Alternating solution for interference precompensation

PROBLEM

The word lines of a memory block are programmed one after another. Programming a line raises the threshold voltage read on the line before it by a fraction g of the programmed rise. Precompensation means programming each line short by the amount that it will later receive in this way, so that all lines end with the same rise D.

(a) Find the programmed rise of the line that lies k lines before the last by solving a recurrence, and find its limit in the block interior.
(b) Derive the same result independently by inverting the coupling matrix.
(c) Show that the solution alternates about its limit, and evaluate it for a model air-gap array.
(d) State what each route assumes.

PREMISES AND CONVENTIONS

P1. The block has a finite number n ≥ 2 of word lines, numbered i = 1, …, n in the order of programming. Each line is programmed once. All cells of a line are treated alike, so that one read threshold voltage describes the line. An increase of this voltage counts as positive.

P2. The programmed rise xᵢ is the change in the read threshold of line i during its own programming step. It can be set to any prescribed value xᵢ ≥ 0.

P3. Programming line i + 1 by xᵢ₊₁ adds g xᵢ₊₁ to the read threshold of line i. The next-line coupling g is a dimensionless constant, the same for every pair of neighbours, with 0 < g < 1. Nothing else changes the threshold of a line after its own programming step. The last line has no successor and receives no such shift.

P4. The final rise rᵢ is the read threshold of line i after the whole block has been programmed, minus its read threshold immediately before its own programming step. Any shift caused by lines programmed earlier thus belongs to the starting value and is no part of rᵢ.

By these premises the final rise of a line is its own programmed rise plus the shift from its successor:

rᵢ = xᵢ + g xᵢ₊₁ for i = 1, …, n − 1, and rₙ = xₙ.   (1)

The requirement of a common final rise D > 0 is

rᵢ = D for i = 1, …, n.   (2)

The distance of line i from the last line is k = n − i, and its programmed rise is also written yₖ = xₙ₋ₖ. The last line has k = 0 and the first has k = n − 1. The result to be proved is

yₖ = D[1 − (−g)^(k+1)]/(1 + g), with yₖ → D/(1 + g) as k → ∞.   (3)

Since k cannot exceed n − 1, the limit refers to lines ever farther from the last line in ever longer blocks. This is the meaning of "block interior".

(a) FIRST DERIVATION: RECURRENCE AND FIXED POINT

The method is to read the conditions as a rule that leads from one line to the line before it, to find the value that the rule leaves unchanged, and to follow the deviation from that value.

Step A1. The recurrence.

For the last line, (1) and (2) give xₙ = D. For any other line they give xᵢ = D − g xᵢ₊₁. Line i + 1 is one line nearer to the end than line i, so if xᵢ = yₖ then xᵢ₊₁ = yₖ₋₁. Hence

y₀ = D, and yₖ = D − g yₖ₋₁ for k = 1, …, n − 1.   (4)

The first equation fixes y₀, and each further equation fixes one new value from the preceding one. By induction on k, the system has one solution and no other. The calculation runs from the last line towards the first, against the order of programming. The block length n does not enter the rule, so yₖ is the same in every block that has more than k lines.

Step A2. The fixed point.

A value u that the rule leaves unchanged satisfies u = D − g u. Because 1 + g is not zero, this equation has the single solution

u = D/(1 + g).   (5)

A line programmed by u whose successor is also programmed by u ends with the rise u + g u = D. The constant sequence yₖ = u therefore satisfies every equation in (4) except the starting condition y₀ = D.

Step A3. The deviation from the fixed point.

Define eₖ = yₖ − u. Subtract u = D − g u from yₖ = D − g yₖ₋₁. The target D cancels and leaves yₖ − u = −g(yₖ₋₁ − u), that is,

eₖ = −g eₖ₋₁.   (6)

Each step away from the last line multiplies the deviation by −g. It follows that

eₖ = (−g)^k e₀.   (7)

Indeed, (7) is true for k = 0, and if it is true for k − 1, then (6) gives eₖ = (−g)(−g)^(k−1) e₀ = (−g)^k e₀.

Step A4. The starting condition.

The last line is programmed by the full amount D, so its deviation is

e₀ = D − D/(1 + g) = gD/(1 + g).   (8)

Step A5. Assembly.

Insert (5), (7) and (8) in yₖ = u + eₖ:

yₖ = D/(1 + g) + (−g)^k gD/(1 + g) = D[1 + g(−g)^k]/(1 + g).

Since g(−g)^k = −(−g)^(k+1), this becomes

yₖ = D[1 − (−g)^(k+1)]/(1 + g),

which is the formula in (3).

Step A6. The limit.

By (7) and (8) the deviation has the magnitude g^(k+1) D/(1 + g). For 0 < g < 1 this tends to zero as k grows. Thus yₖ tends to the fixed point u = D/(1 + g), and (3) is proved.

Step A7. Check by substitution.

For k = 0 the formula gives D(1 + g)/(1 + g) = D, as the starting condition demands. For k ≥ 1 it gives

yₖ + g yₖ₋₁ = D[1 − (−g)^(k+1) + g − g(−g)^k]/(1 + g).

The last term in the bracket is −g(−g)^k = (−g)^(k+1), and it cancels the second term. The bracket reduces to 1 + g, and the final rise is D on every line.

(b) SECOND DERIVATION: INVERSE OF THE COUPLING MATRIX

The method is to treat all lines at once, to construct the programming pattern that raises one line and leaves the others unchanged, and to superpose such patterns. It uses none of the equations (4) to (8).

Step B1. The matrix.

Collect the programmed rises in a column vector x and the final rises in a column vector r. Let I be the n × n unit matrix. Let S be the n × n shift matrix, whose entry Sᵢⱼ in row i and column j is 1 for j = i + 1 and 0 otherwise. Component i of Sx is then xᵢ₊₁ for i < n, and component n is zero. Equation (1), including its special form for the last line, reads

r = Mx, with M = I + gS.   (9)

Column j of M lists what a unit programmed rise of line j contributes to the final rises: 1 on line j itself and, if j > 1, g on line j − 1. For four lines the rows of M are

( 1   g   0   0 )
( 0   1   g   0 )
( 0   0   1   g )
( 0   0   0   1 )

For any n, M is upper triangular with ones on its diagonal. Its determinant is the product of the diagonal entries, which is 1. Every vector of final rises therefore corresponds to one vector x and no other.

Step B2. The powers of the shift matrix.

For p = 0, 1, 2, … the entries of S^p are

(S^p)ᵢⱼ = 1 for j = i + p, and 0 otherwise.   (10)

This is true for p = 0, where S^p = I. Suppose that it is true for some p. The entry of S^(p+1) in row i and column j is the sum over l of (S^p)ᵢₗ Sₗⱼ. A term of this sum differs from zero when both l = i + p and j = l + 1, and it then equals 1. The entry is thus 1 for j = i + p + 1 and 0 otherwise, which proves (10) by induction.

No two line numbers differ by as much as n. Hence S^n is the zero matrix: S is nilpotent.

Step B3. The inverse.

For m = 0, 1, 2, … form the finite sum

Hₘ = I − gS + g²S² − … + (−g)^m S^m.

Multiplication by gS turns the term (−g)^p S^p into −(−g)^(p+1) S^(p+1), which is the negative of the term that follows it. In the product MHₘ = Hₘ + gS Hₘ all terms therefore cancel in pairs, apart from the first term of Hₘ and the last term of gS Hₘ:

MHₘ = I − (−g)^(m+1) S^(m+1).   (11)

Choose m = n − 1. The last term then contains S^n and vanishes, so that MHₙ₋₁ = I. The inverse of M is G = Hₙ₋₁. By (10), the entry of G in row i and column j ≥ i comes from the single power p = j − i, and no power contributes below the diagonal:

Gᵢⱼ = (−g)^(j−i) for j ≥ i, and Gᵢⱼ = 0 for j < i.   (12)

For four lines the rows of G are

( 1   −g    g²   −g³ )
( 0    1   −g     g² )
( 0    0    1    −g  )
( 0    0    0     1  )

Column j of G is the formal programming pattern that gives line j a unit final rise and every other line none. Line j receives 1, which shifts line j − 1 by g. The entry −g on line j − 1 cancels that shift and in turn shifts line j − 2 by −g². The entry g² on line j − 2 cancels this, and the pattern continues to the first line. The condition xᵢ ≥ 0 of P2 applies to the sum of the patterns and is verified in part (c).

Step B4. Superposition.

Let the required final rises be d₁, …, dₙ, collected in a vector d. Then x = Gd, or by (12)

xᵢ = dᵢ − g dᵢ₊₁ + g² dᵢ₊₂ − … + (−g)^(n−i) dₙ.   (13)

Now impose the common target (2), so that every dⱼ equals D. With k = n − i, the sum has k + 1 terms, one for the line itself and one for each later line:

yₖ = D Tₖ, with Tₖ = 1 − g + g² − … + (−g)^k.   (14)

Step B5. The sum.

Multiply Tₖ by g:

g Tₖ = g − g² + … − (−g)^k − (−g)^(k+1).

When this is added to Tₖ, all powers from the first to the kth cancel, and (1 + g)Tₖ = 1 − (−g)^(k+1) remains. Division by 1 + g gives

Tₖ = [1 − (−g)^(k+1)]/(1 + g).   (15)

Equations (14) and (15) give

yₖ = D[1 − (−g)^(k+1)]/(1 + g),

which is again the formula in (3).

Step B6. The limit.

The numbers Tₖ are the partial sums of the geometric series with first term 1 and ratio −g. This series converges when the magnitude of the ratio is below 1, as P3 ensures, and its sum is 1/(1 + g). Thus yₖ tends to D/(1 + g), and (3) is proved a second time.

(c) ALTERNATION AND THE MODEL AIR-GAP ARRAY

Alternation and bounds.

Subtracting the interior value u = D/(1 + g) from (3) gives

eₖ = yₖ − u = (−1)^k g^(k+1) D/(1 + g).   (16)

The deviation is positive for even k and negative for odd k, and its magnitude falls by the factor g from line to line. The change of sign follows from u + g u = D. A line programmed by more than u shifts its predecessor by more than g u, so the predecessor has to be programmed by less than u. The predecessor then shifts the line before it by less than g u, and that line has to be programmed by more than u.

The values at even k thus descend towards u, and those at odd k ascend towards it:

y₁ < y₃ < y₅ < … < u < … < y₄ < y₂ < y₀.

The largest programmed rise is y₀ = D and the smallest is y₁ = D(1 − g), so that

D(1 − g) ≤ yₖ ≤ D.   (17)

For g < 1 the lower bound is positive. Every programmed rise in (3) is therefore allowed by P2.

The alternation (16) and the bounds (17) are seen in the plot of the programmed rises of the last five lines against the coupling g, for D = 4 V. The values at even k lie above the interior value u and those at odd k below it, each closer to u than the one before. For weak coupling all but the last line stay near u, whereas for g → 1 the values at even k approach D and those at odd k approach zero.

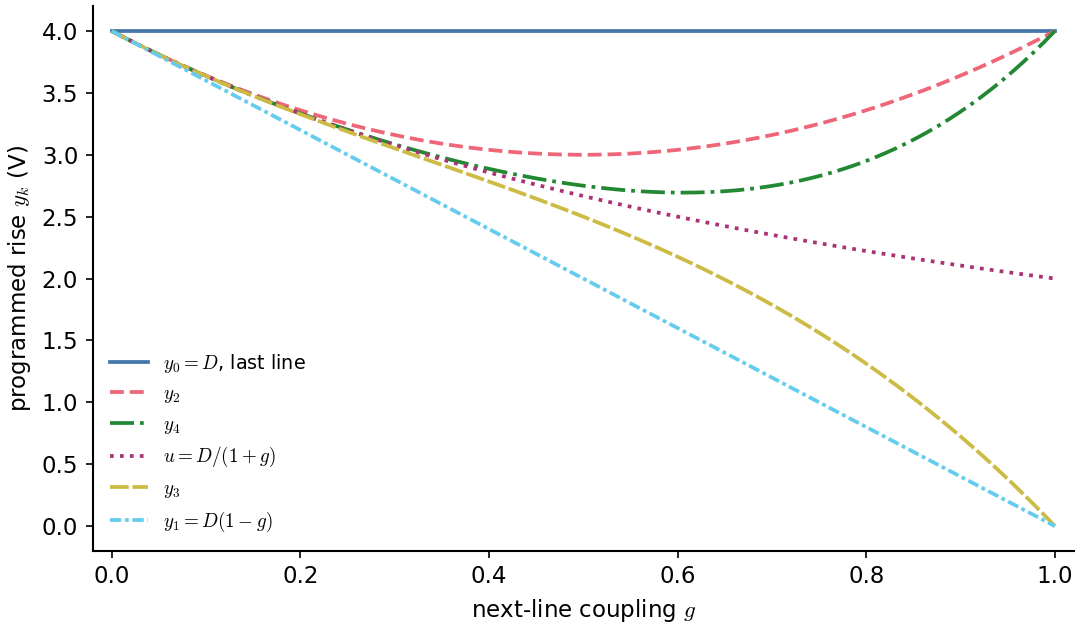

The precompensation offset, the amount by which a line is programmed short of its target, is

D − yₖ = gD[1 − (−g)^k]/(1 + g).

It is zero on the last line, takes its largest value gD on the line before the last, and tends to gD/(1 + g) in the interior.

Extent of the end region.

Let δ > 0 be a tolerance on the programmed rise. By (16), the condition |eₖ| ≤ δ is equivalent to (1/g)^(k+1) ≥ D/[(1 + g)δ]. Take logarithms and divide by ln(1/g), which is positive:

k ≥ ln{D/[(1 + g)δ]}/ln(1/g) − 1.   (18)

The right side does not contain n. The number of end lines outside the tolerance therefore stays the same when a block that already contains them is made longer.

Numerical values.

The air-gap array is a model that obeys P1 to P4 with an assumed next-line coupling g = 0.03. Take a block of n = 16 lines and a common final rise D = 4 V. The interior value is

u = D/(1 + g) = 3.883495 V,

and the interior offset is gD/(1 + g) = 116.5 mV. For the last five lines, (3) and (16) give the following programmed rises, shifts received from the next line, and deviations from u.

k = 0: rise 4.000000 V, no shift, deviation 116.5 mV
k = 1: rise 3.880000 V, shift 0.120000 V, deviation −3.50 mV
k = 2: rise 3.883600 V, shift 0.116400 V, deviation 0.105 mV
k = 3: rise 3.883492 V, shift 0.116508 V, deviation −0.00315 mV
k = 4: rise 3.883495 V, shift 0.116505 V, deviation 9.44 × 10⁻⁵ mV

In each row the programmed rise and the shift add up to D. For a tolerance δ = 1 mV, condition (18) reads k ≥ 1.36, and the smallest whole number that meets it is 2. The last two lines lie outside the tolerance, and all earlier lines lie within it.

Shortened schedules.

Suppose that the sum (14) is cut off after the power m, which amounts to using Hₘ in place of G. By (10) and (11) the final rise is then D[1 − (−g)^(m+1)] on the lines with k > m, and D on the lines with k ≤ m.

The choice m = 0 is programming without precompensation. Every line but the last then ends too high by gD = 120 mV. The choice m = 1 programs the last line by D and all other lines by D(1 − g). The last two lines then reach the target, and the others end too low by g²D = 3.60 mV.

If instead every line, including the last, is programmed by u, then (1) gives the final rise D on all lines but the last, which ends too low by gD/(1 + g) = 116.5 mV. The alternating term in (3) makes up this deficit on the last line while keeping all the other lines on target.

(d) WHAT EACH ROUTE ASSUMES

Both routes start from (1) and (2), so both rest on P1 to P4 and on the common target. They use these premises at different steps, and different parts of each route survive when a premise is relaxed.

The recurrence route.

First, it assumes a chain with an end. Step A1 needs one equation with a single unknown, that of the last line, and further equations that each link one new unknown to the preceding one. P3 supplies both, because the last line has no successor and each other line is shifted by its immediate successor alone. The value at the end enters through e₀ in step A4. If the last line is given another programmed rise y₀ while the other lines keep the target D, then (7) gives yₖ = u + (−g)^k (y₀ − u), with the same interior limit.

Second, it assumes the same rule at every step. The subtraction in step A3 removes D because one number u is a fixed point of all the equations. This is where the uniform coupling and the common target are used.

Third, it assumes a shift proportional to the programmed rise in order to obtain the constant ratio −g in (6). Alternation and convergence follow from a weaker premise. Replace the shift g x by a differentiable function f(x) with f(0) = 0 and 0 < f′(x) ≤ q < 1 for 0 ≤ x ≤ D, where q is a constant. The rule becomes yₖ = D − f(yₖ₋₁), and it keeps yₖ between 0 and D because 0 ≤ f(x) ≤ qD there. The function x + f(x) increases continuously from 0 to more than D on this interval, so there is a single value u with u + f(u) = D. The mean value theorem gives

yₖ − u = −f′(ξ)(yₖ₋₁ − u)

for some ξ between yₖ₋₁ and u. The deviation still changes sign at each step, and its magnitude is at most q times the preceding one. Proportionality is thus needed for the closed form (3), while the fixed-point argument itself uses no superposition.

Fourth, it assumes 1 + g ≠ 0 for the existence of the fixed point in step A2, and |g| < 1 for the limit in step A6.

The matrix route.

First, it assumes linearity from the outset. Writing r = Mx with a matrix that does not depend on x, and adding the columns of G in step B4, both require shifts that are proportional to the programmed rises and that add.

Second, it assumes a finite block in which the coupling that enters the final rise acts in one direction, from later lines to earlier ones. This makes S nilpotent and ends the series for the inverse after n terms, so that no question of convergence arises in step B3. The restriction to the immediate successor is not needed for this. Let M = I + K, where K is any matrix with zeros on and below the diagonal. Each further factor K moves the nonzero entries at least one place farther from the diagonal, so K^n = 0. The cancellation that led to (11) then gives the inverse as the sum of (−K)^p from p = 0 to n − 1.

Third, it uses the uniform next-line coupling to write the entries of the inverse as powers of one number in (12). If line i + 1 couples to line i with its own coefficient gᵢ, the entry of the inverse for j > i becomes (−1)^(j−i) gᵢ gᵢ₊₁ ⋯ gⱼ₋₁, and the superposition proceeds as before.

Fourth, it does not use the common target until (14). Equation (13) holds for arbitrary targets, and it shows that the targets of all later lines must be known when line i is programmed. For unequal targets the condition xᵢ ≥ 0 has to be checked separately. With two lines and the targets d₁ = 0 and d₂ = D, for example, (13) gives x₁ = −gD, which P2 excludes.

Fifth, it assumes 1 + g ≠ 0 for the division in step B5, and |g| < 1 for the limit in step B6. The inverse (12) itself exists for every g, since the determinant of M is 1.

The bound on the coupling in both routes.

For positive g, neither route needs g < 1 to obtain the formula for a finite block. The bound is needed for the interior limit, and it makes all programmed rises positive by (17). At g = 1 the formula gives the sequence D, 0, D, 0, …, which has no limit. For g > 1 it gives y₁ = D(1 − g) < 0, contrary to P2.

The origin of the rise in both routes.

By P4 each rise is counted from the threshold that the line has immediately before its own programming step. Suppose that all lines start from one level V₀, and that programming line i − 1 also raises the still unprogrammed line i by b xᵢ₋₁, with a constant b ≥ 0. Equations (1) and (3) are unchanged, because this shift belongs to the starting value. The final threshold is V₀ + D on the first line and V₀ + D + b xᵢ₋₁ on the others. The common final rise is therefore a common final threshold when b = 0.

For b > 0, a common final threshold V₀ + D is a different requirement:

b xᵢ₋₁ + xᵢ + g xᵢ₊₁ = D, with x₀ = xₙ₊₁ = 0.   (19)

The equation of the last line now contains two unknowns, so the recurrence route loses its starting value. The coupling matrix becomes K = gS + bSᵀ, where Sᵀ is the transpose of S. The trace of K² is 2(n − 1)gb, which is not zero, whereas every positive power of a nilpotent matrix has zero trace. The series of the matrix route therefore no longer terminates.

The constant that satisfies (19) for 1 < i < n is D/(1 + g + b). With an assumed b = 0.03 in the model array it is 3.774 V, against D/(1 + g) = 3.883 V. The alternating solution (3) and its interior limit D/(1 + g) thus belong to the common final rise defined in P4, under the premises P1 to P3.